Dear colleague,

A spin-0 particle scattered by the Coulomb field of a charge Ze has, to next-to-leading order in Zα, the cross section

dσ/dΩ = [Z²α²/(4p²β² sin⁴(θ/2))] · [1 ± πZαβ sin(θ/2)],   (1)

with the upper sign for attraction. I derive it below, showing which term of the wave equation produces the correction, and then put in numbers for a kaon.

1. Premises and conventions

I set ħ = c = 1 and write α for the fine-structure constant. The projectile is a point particle of mass m and charge ∓e that obeys the Klein-Gordon equation. Its total energy is E > m, its momentum is p = √(E² − m²) and its speed is β = p/E. The source is a point charge +Ze fixed at the origin, and its static, classical field is the sole interaction.

Let x be the position vector and r = |x|. The incoming and outgoing momentum vectors p₁ and p₂ both have length p and enclose the angle θ, with 0 < θ ≤ π. The momentum transfer p₂ − p₁ has length

q = 2sp,   where s = sin(θ/2).

With a = ±Zα, positive for attraction, I take the potential energy to be

V(r) = −a exp(−μr)/r.   (2)

The screening constant μ > 0 makes the integrals converge. I expand the cross section in powers of a at fixed β, θ and μ, and then let μ → 0 in each coefficient. The expansion parameters are a and η = a/β, both taken to be small. I also require |a| < 1/2 and choose the solution that goes over into the regular free wave as a → 0; section 7 shows where these two conditions enter.

2. The effective potential

For a stationary state φ(x) exp(−iEt), the Klein-Gordon equation reads (E − V)²φ = (−∇² + m²)φ. Expanding the square and using E² − m² = p² gives

(∇² + p²)φ = Uφ,

U = 2EV − V² = −2Ea exp(−μr)/r − a² exp(−2μr)/r².   (3)

The first part of U is of order a and changes sign with the charge. The second is of order a² and is attractive for either charge.

The amplitude f is defined by the form of the solution at large r,

φ → exp(ip₁·x) + f exp(ipr)/r.

With no vector potential, the Klein-Gordon current is proportional to Im(φ*∇φ). This is p for the incident wave and p|f|²/r² for the scattered wave, so dσ/dΩ = |f|².

3. The propagator and the Born series

I define the Fourier transform by Ũ(k) = ∫d³x exp(−ik·x) U(x). Integrating first over directions gives, for Re κ > 0,

∫d³x exp(−ik·x) exp(−κr)/r = (4π/k) ∫₀^∞ dr exp(−κr) sin(kr) = 4π/(k² + κ²).   (4)

Let κ approach −ip from the side Re κ > 0. Then (4) shows that the outgoing wave G(x) = −exp(ipr)/(4πr) has the transform 1/(p² − k² + i0), so that (∇² + p²)G = δ³(x). With this propagator, (3) and its boundary condition become

φ(x) = exp(ip₁·x) + ∫d³y G(x − y) U(y) φ(y).

At large r, p|x − y| tends to pr − p₂·y, and the coefficient of exp(ipr)/r is

f = −(1/4π) ∫d³y exp(−ip₂·y) U(y) φ(y).

Inserting the integral equation for φ into this expression gives the Born series,

f = −Ũ(p₂ − p₁)/(4π) + (1/4π) ∫[d³k/(2π)³] Ũ(p₂ − k) Ũ(k − p₁)/(k² − p² − i0) + …   (5)

Since U contains two powers of a, three terms contribute through order a². I call them A, in which 2EV acts once; B, in which −V² acts once; and C, in which 2EV acts twice. Every other term has at least three factors of V, so

f = A + B + C + O(a³).

4. The single scatterings

The first term of (5), evaluated with (4), gives

A = 2Ea/(q² + μ²) → 2Ea/q²   as μ → 0.   (6)

For the V² term the integration over directions leaves

B = (a²/q) ∫₀^∞ dr exp(−2μr) sin(qr)/r.

The derivative of this integral with respect to q is 2μ/(q² + 4μ²), and the integral vanishes at q = 0. It therefore equals arctan(q/(2μ)), and

B = (a²/q) arctan(q/(2μ)) → πa²/(2q)   as μ → 0.   (7)

Both A and B are real.

5. The iterated term

By (4), the transform of 2EV is −8πEa/(k² + μ²). The second term of (5) then gives

C = 16πE²a² ∫[d³k/(2π)³] 1/[D₁D₂(k² − p² − i0)],

where D₁ = |k − p₁|² + μ² and D₂ = |k − p₂|² + μ². I combine these two denominators with Feynman's identity,

1/(D₁D₂) = ∫₀¹ dw/[wD₂ + (1 − w)D₁]².

Completing the square in k turns the bracket into |k − K|² + Λ², with

K = wp₂ + (1 − w)p₁,   Λ² = μ² + w(1 − w)q²,   Λ > 0.

Because K² = p² − w(1 − w)q², we have K² + Λ² = p² + μ².

The k integral can now be done in position space. Differentiating (4) with respect to κ shows that 1/(|k − K|² + Λ²)² is the transform of exp(iK·x − Λr)/(8πΛ), while 1/(k² − p² − i0) is the transform of exp(ipr)/(4πr). Parseval's theorem, followed by (4) with κ = Λ − ip, gives for the integral of their product over d³k/(2π)³

∫d³x exp(iK·x − Λr + ipr)/(32π²Λr) = 1/(8πΛ[K² + (Λ − ip)²]) = 1/[8πΛ(μ² − 2ipΛ)].

Hence

C = 2E²a² ∫₀¹ dw (μ² + 2ipΛ)/[Λ(μ⁴ + 4p²Λ²)].   (8)

The real part of (8) is positive, and dropping μ⁴ from the denominator increases it. The substitution u = 2w − 1 makes Λ² = μ² + q²(1 − u²)/4 and yields ∫₀¹ dw/Λ³ = 4/[μ(q² + 4μ²)]. Therefore

0 < Re C < 2E²a²μ/[p²(q² + 4μ²)],   (9)

and Re C vanishes as μ → 0 at fixed q > 0.

For the imaginary part, put M² = μ² + μ⁴/(4p²) and S = √(q² + 4M²). The same substitution and a partial-fraction decomposition give

Im C = (E²a²/p) ∫₀¹ dw/[M² + w(1 − w)q²] = [2E²a²/(pqS)] ln[(S + q)/(S − q)].   (10)

The optical theorem checks the sign and the factor. At q = 0 and μ > 0, the integral in (10) gives Im C = E²a²/(pM²). Integrating the square of (6) over angles gives (p/4π)∫A² dΩ = 4E²a²p/[μ²(4p² + μ²)], which is the same quantity.

For small μ at fixed q, S tends to q and the argument of the logarithm behaves as q²/μ². Apart from terms that vanish with μ,

C = i (4E²a²/(pq²)) ln(q/μ) = iA · 2η ln(q/μ).   (11)

6. The cross section

From (6) and (7), in the limit μ → 0,

B/A = πaq/(4E) = (π/2)aβs.

Together with (11), this lets us write the amplitude through order a² as

f = (2Ea/q²) [1 + (π/2)aβs] exp[2iη ln(q/μ)] + O(a³).   (12)

At this order the iterated 2EV term is thus a change of phase, and the logarithm of μ resides in that phase. Explicitly, since A and B are real,

|f|² = A² + 2AB + 2Re(AC) + O(a⁴).

Im C is absent from the terms of orders a² and a³, and by (9) the last term written vanishes as μ → 0. With q = 2sp and E = p/β, the other two become

A² = a²/(4p²β²s⁴),   2AB = A² · πaβs.

Setting a = ±Zα gives (1). The correction is the interference of the V² term with the leading amplitude. Since B is positive for either charge while A has the sign of a, it raises the cross section for attraction and lowers it for repulsion.

7. The same result without screening

Set μ = 0 from the start and separate (3) into partial waves of angular momentum l. The radial function χ, which is r times the radial part of φ, obeys

χ″ + [p² + 2pη/r − λ(λ + 1)/r²]χ = 0,   λ(λ + 1) = l(l + 1) − a².

The root that tends to l as a → 0 is

λ = −1/2 + √((l + 1/2)² − a²) = l − a²/(2l + 1) + O(a⁴).

The condition |a| < 1/2 makes this root real, and its series in a convergent, for every l including l = 0.

The radial equation is the Coulomb wave equation of order λ. Its regular solution behaves at large r as sin(pr + η ln(2pr) − πλ/2 + γ(λ)), where γ(λ) = arg Γ(λ + 1 − iη). The phase shift, measured from −πl/2, is therefore

δₗ = γ(λ) + (π/2)(l − λ).

For θ > 0 the amplitude is f = [1/(2ip)] Σ (2l + 1) exp(2iδₗ) Pₗ(cos θ), where Pₗ is a Legendre polynomial. The sum over l ≥ 0 is defined by inserting a factor zˡ and letting z → 1 from below.

Without the V² term, λ equals l and the sum is the well-known Coulomb amplitude

f₀ = [η/(2s²p)] exp[2iη ln s + 2iγ(0)].

Its modulus is |2Ea/q²| to all orders in η, and its phase has the same dependence on angle as the phase in (12).

Now restore the V² term. Because γ is of order η and λ − l is of order a², the difference γ(λ) − γ(l) is of order a³. Through order a², each phase shift therefore grows by πa²/(2(2l + 1)), and

f − f₀ = [πa²/(2p)] Σ Pₗ(cos θ) + O(a³).

The generating function Σ zˡPₗ(cos θ) = 1/√(1 − 2z cos θ + z²) tends to 1/(2s) as z → 1. Thus f − f₀ = πa²/(2q) + O(a³), in agreement with (7). The phase of f₀ relative to A is of order η, so it does not alter the interference term at order a³, and (1) follows again.

8. A negative kaon on Z = 14

Take a model kaon, a point particle of charge −e with an assumed rest energy of 500 MeV. Let it have a kinetic energy of 50 MeV and scatter from a fixed point charge with Z = 14. The numbers that follow are those of (1) for this model, under the premises of section 1.

The kinematics give E = 550 MeV, pc = 229 MeV and β = 0.417. The field is attractive, with a = 0.102, which is below 1/2, and η = 0.245. Restoring ħ and c, the leading cross section is [Zαħc/(2pcβ)]²/s⁴, and (1) becomes

dσ/dΩ = (0.0112 fm²/sr) · [1 + 0.134 sin(θ/2)]/sin⁴(θ/2).

At four angles this gives, with cross sections in fm²/sr:

θ = 30°: leading order 2.48, corrected 2.57, an increase of 3.46%.
θ = 60°: leading order 0.178, corrected 0.190, an increase of 6.69%.
θ = 90°: leading order 0.0446, corrected 0.0488, an increase of 9.45%.
θ = 150°: leading order 0.0128, corrected 0.0145, an increase of 12.9%.

If you reverse the charge of the beam at the same energy, the leading term stays the same and the correction changes sign. At 90° the positive model kaon has 0.0404 fm²/sr, against 0.0488 fm²/sr for the negative one. The difference of the two cross sections divided by their sum is πZαβ sin(θ/2) = 9.45%, which at this order comes entirely from the V² term.

Reversing the charge flips the sign of the interference term 2AB, as the plot shows through the ratio of (1) to its leading term, 1 ± πZαβ sin(θ/2), for both model kaons at Z = 14 and a kinetic energy of 50 MeV. The correction vanishes in the forward direction and grows with angle, upward for attraction and by the same amount downward for repulsion. It is largest for backward scattering, where it reaches πZαβ = 13.4%.

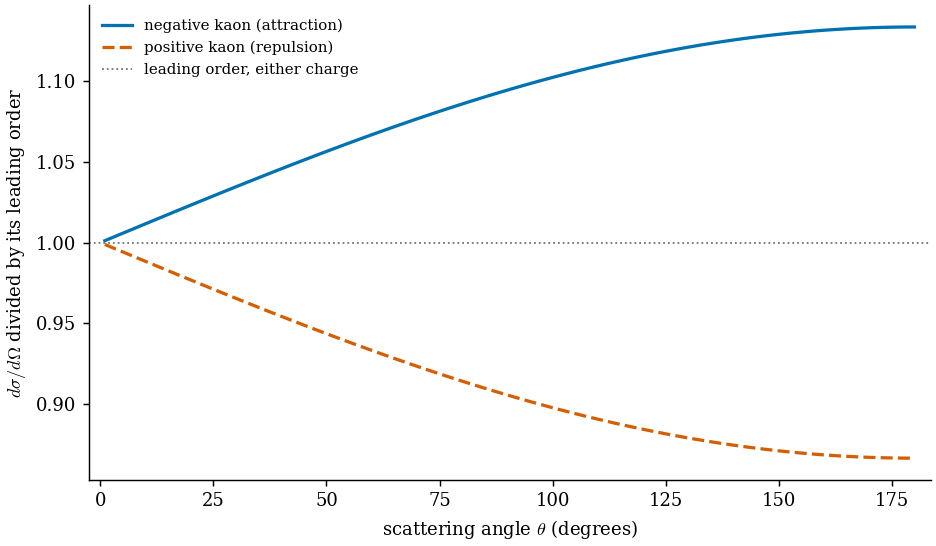

With best regards